Common and differential thermal resistances: the equal-cooling assumption

Statement

Two dies on a silicon interposer are each at one temperature. They have conductances G₀ + δ and G₀ − δ to a common ambient, with |δ| < G₀, and G_c ≥ 0 to each other. The state is steady and the conductances do not depend on temperature. Let θ₁, θ₂ be the rises above ambient and P₁, P₂ the powers, with θᵢ = Σⱼ Rᵢⱼ Pⱼ. Define

R₊ = 1/G₀, R₋ = 1/(G₀ + 2G_c).

For equal cooling, δ = 0, R₊ is the rise of each die per unit power in each die, and R₋ is the temperature change of a die per unit change of its own power when the other die's power changes oppositely. Then

R₁₁ = R₂₂ = (R₊ + R₋)/2, R₁₂ = R₂₁ = (R₊ − R₋)/2.

For unequal cooling, to first order in δ at fixed G₀ and G_c,

R₁₁ = (R₊ + R₋)/2 − δR₊R₋,
R₂₂ = (R₊ + R₋)/2 + δR₊R₋,

while R₁₂ and R₂₁ are unchanged.

Proof

The heat balances are

P₁ = (G₀ + δ)θ₁ + G_c(θ₁ − θ₂),
P₂ = (G₀ − δ)θ₂ + G_c(θ₂ − θ₁).

With θ± = (θ₁ ± θ₂)/2 and P± = (P₁ ± P₂)/2, half their sum and half their difference are

P₊ = G₀θ₊ + δθ₋,
P₋ = (G₀ + 2G_c)θ₋ + δθ₊.

Equal cooling enters here: δ = 0 removes the cross terms, and each mode has its own resistance. For δ ≠ 0 the solution is

θ₊ = (R₊P₊ − δR₊R₋P₋)/D,
θ₋ = (R₋P₋ − δR₊R₋P₊)/D,
D = 1 − δ²R₊R₋.

Since δ² < G₀² ≤ G₀(G₀ + 2G_c), D is positive. Powering die 1 alone sets P₊ = P₋ = P₁/2. From θ₁ = θ₊ + θ₋ and θ₂ = θ₊ − θ₋,

R₁₁ = [(R₊ + R₋)/2 − δR₊R₋]/D,
R₂₁ = (R₊ − R₋)/(2D).

Exchanging the dies reverses δ, which gives R₂₂ and R₁₂ = R₂₁. As D differs from 1 by a term in δ², the first-order statement follows.

Size of the correction

Take a model interposer whose part under each die is at that die's temperature. The dies exchange heat through the silicon strip in the gap, which loses no heat through its faces. The strip has assumed length L = 1 mm between the dies, width w = 10 mm and thickness t = 0.1 mm. With the compiled conductivity k = 130 W/(m K) (Ioffe Institute, temperature not stated), G_c = kwt/L = 0.130 W/K.

The assumed conductances to ambient are 0.55 W/K for die 1 and 0.45 W/K for die 2, so G₀ = 0.500 W/K and δ = 0.0500 W/K. The results, in K/W, are:

R₊ = 2, R₋ = 1.32
Equal cooling: R₁₁ = R₂₂ = 1.66, R₁₂ = 0.342
First correction: δR₊R₋ = 0.132
Unequal cooling, all orders: R₁₁ = 1.54, R₂₂ = 1.80, R₁₂ = 0.344

The first correction is 7.9% of the equal-cooling self-resistance, downward for die 1 and upward for die 2.

The thermal resistances R₁₁, R₂₂ and R₁₂ are plotted against δ, to first order and to all orders, with G₀ = 0.500 W/K and G_c = 0.130 W/K held fixed. At the marked δ = 0.0500 W/K of the model interposer the two versions nearly coincide. At larger δ the all-orders curves rise visibly above the first-order lines, most of all for R₂₂, the self-resistance of the less well cooled die.

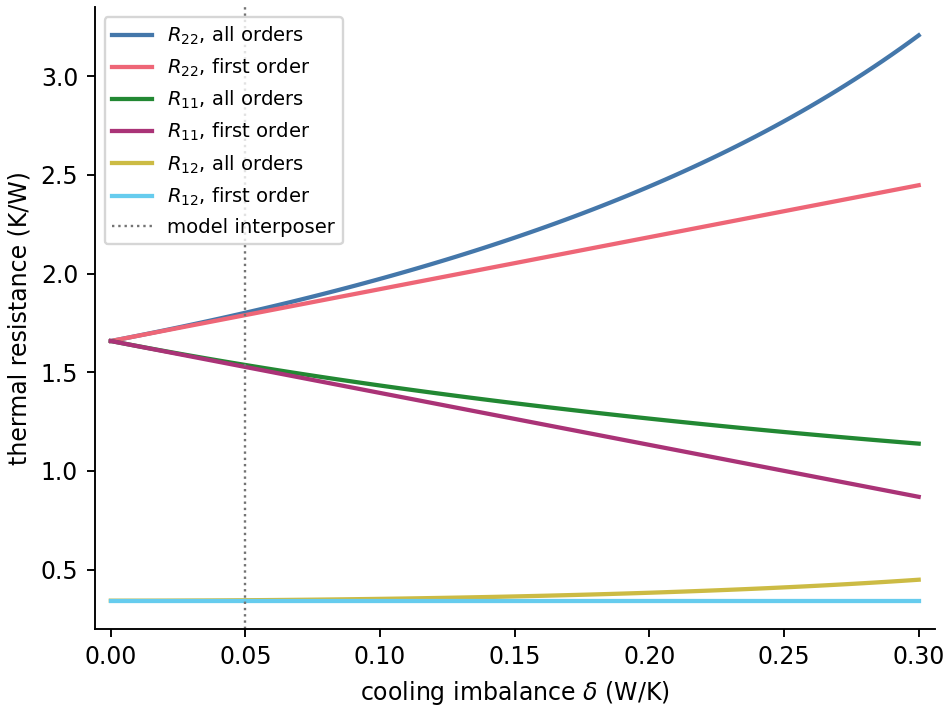

For equal powers P in both dies, P₋ = 0 and the first-order temperature difference is θ₁ − θ₂ = −2δR₊R₋P. At P = 20 W per die, die 1 is cooler than die 2 by 5.26 K to this order; equal cooling gives no difference.